# Second sound with a quadratic flexural branch

A flexural branch $\omega=aq^2$ gives a two-dimensional phonon gas a momentum susceptibility that diverges logarithmically at small $q$. Second sound in a monolayer therefore depends on the long-wavelength cutoff.

## Premises and balance equations

The example is a model MoS$_2$ monolayer at 20 K, with sound speeds $v_L=$ 6500 m/s (LA) and $v_T=$ 4000 m/s (TA) and a bending coefficient $a=$ 7 × 10⁻⁷ m²/s, all three assumed. The flake size is $L=$ 1000 nm. Its three acoustic branches keep their small-$q$ dispersion at all thermally occupied $q$. Collisions conserve crystal momentum and give all branches one drift velocity $u$ along $x$; momentum-relaxing collisions are left out.

Let $\sum$ denote a sum over branches and $\int d^2q/(2\pi)^2$, so that densities are per area. With $n$ the Bose function, the drift changes the occupation by $\delta n=\hbar q_xu\,n(n+1)/k_BT$ to first order. This expansion requires $u\ll\omega/q$ for every mode. Define

$$C=\sum\frac{(\hbar\omega)^2n(n+1)}{k_BT^2},\qquad A=\sum\frac{\hbar^2q_x^2\,n(n+1)}{k_BT},\qquad S=\sum\frac{\hbar\omega\,\hbar q_xv_x\,n(n+1)}{k_BT^2}.$$

Here $C$ is the heat capacity and $A$ the momentum susceptibility: the momentum density is $Au$. The heat flux is $TSu$, and the momentum flux changes with temperature at the rate $S$. Conservation of energy and momentum gives

$$C\,\partial_tT+TS\,\partial_xu=0,\qquad A\,\partial_tu+S\,\partial_xT=0,$$

and eliminating $u$ gives

$$v_{II}^2=\frac{TS^2}{CA}.$$

## Wrong attempt: in-plane branches alone

**This attempt is wrong.** It sums over LA and TA. For $\omega=v_iq$ the angular average of $q_xv_x$ is $\omega/2$, so

$$S_i=\frac{C_i}{2},\qquad A_i=\frac{TC_i}{2v_i^2},\qquad C_i=\frac{3\zeta(3)k_B}{\pi}\left(\frac{k_BT}{\hbar v_i}\right)^2.$$

One such branch gives $v_{II}=v_i/\sqrt2$. Two give

$$v_{\rm wrong}^2=\frac12\,\frac{v_L^{-2}+v_T^{-2}}{v_L^{-4}+v_T^{-4}},$$

or 3110 m/s.

## Symptom

The attempt's speed does not depend on temperature, and most of the layer's heat capacity is missing from it. With $x=\hbar\omega/k_BT$, the flexural branch holds

$$C_F=\frac{k_B^2T}{4\pi\hbar a}\int_0^\infty x^2n(n+1)\,dx=\frac{\pi k_B^2T}{12\hbar a}.$$

This is 1.35 × 10⁻⁵ J/(K m²), against 9.36 × 10⁻⁶ J/(K m²) for LA and TA together. Since $C_L+C_T\propto T^2$ and $C_F\propto T$, cooling makes the omitted share larger still.

## Faulty line

The fault is the restriction of the sums to two branches:

$$C=C_L+C_T,\qquad S=S_L+S_T,\qquad A=A_L+A_T.$$

Flexural phonons share the drift, so each sum needs its flexural term.

## Mended derivation

For $\omega=aq^2$ the angular average of $q_xv_x$ is $\omega$, hence $S_F=C_F$. The susceptibility is

$$A_F=\frac{\hbar^2}{4\pi k_BT}\int_{q_{\min}}^\infty q^3n(n+1)\,dq=\frac{k_BT}{8\pi a^2}\int_{x_{\min}}^\infty x\,n(n+1)\,dx.$$

At small $x$ the last integrand tends to $1/x$, which is the logarithmic divergence. Integration by parts gives

$$\int_{x_{\min}}^\infty x\,n(n+1)\,dx=\frac{x_{\min}}{e^{x_{\min}}-1}-\ln\left(1-e^{-x_{\min}}\right)\to1+\ln\frac1{x_{\min}}$$

for $x_{\min}\ll1$. The integral for $C_F$ converges, so its lower limit is set to zero. The flexural branch alone then has $v_{II}^2=TC_F/A_F$:

$$\boxed{v_F^2=\frac{2\pi^2a\,k_BT}{3\hbar\,[1+\ln(1/x_{\min})]}},\qquad x_{\min}=\frac{\hbar\omega_{\min}}{k_BT}.$$

For a size cutoff, take $q_{\min}=\pi/L$ and $\omega_{\min}=aq_{\min}^2$.

Tension can supply the cutoff instead. With $\omega^2=a^2q^4+c_t^2q^2$ and $y=\hbar aq^2/k_BT$, the small-$y$ integrand becomes $1/(y+x_c)$, where $x_c=\hbar c_t^2/(ak_BT)$. For $x_c\ll1$ the bracket keeps its form, with $x_c$ in place of $x_{\min}$.

With all three branches,

$$v_{II}^2=\frac{T\,[C_F+(C_L+C_T)/2]^2}{(C_F+C_L+C_T)(A_F+A_L+A_T)}.$$

## Size of the error

The size cutoff gives $x_{\min}=$ 2.64 × 10⁻⁶ and a bracket of 13.8.

| Quantity | Value |
|---|---|
| $A_F$ | 3.10 × 10⁻¹⁰ kg/m² |
| $A_L+A_T$ | 4.85 × 10⁻¹² kg/m² |
| $v_F$, flexural branch alone | 933 m/s |
| $v_{II}$, all three branches | 958 m/s |
| $v_{\rm wrong}$, LA and TA alone | 3110 m/s |

In this model the slip makes second sound too fast by a factor of 3.24. LA and TA hold 40.9 % of the heat capacity but supply 1.54 % of the momentum susceptibility. The missing flexural inertia is what slows the wave. As $q_{\min}\to0$ without tension, $A_F$ grows without bound and $v_{II}$ tends to zero as $[\ln(1/x_{\min})]^{-1/2}$.

Second sound slows gradually as the flake grows when all three branches are counted, whereas the speed from LA and TA alone is higher and does not change with size. The two speeds, $v_{II}$ and $v_{\rm wrong}$, are plotted against $L$ for the size cutoff without tension, at fixed $T=$ 20 K, $v_L=$ 6500 m/s, $v_T=$ 4000 m/s and $a=$ 7 × 10⁻⁷ m²/s.

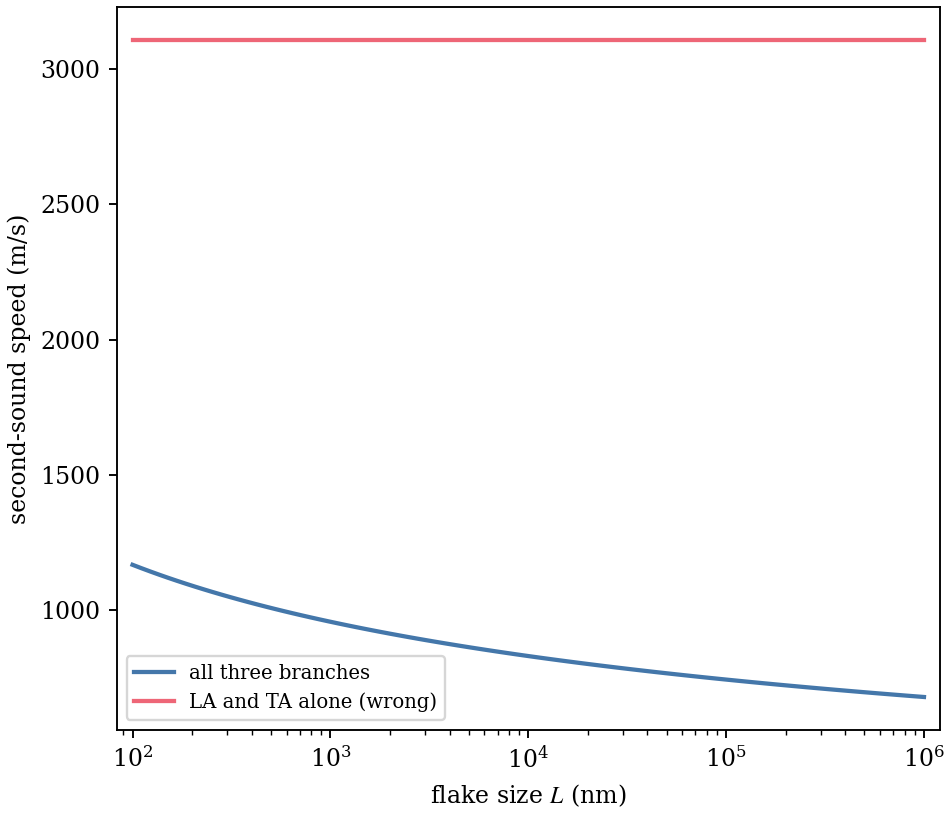

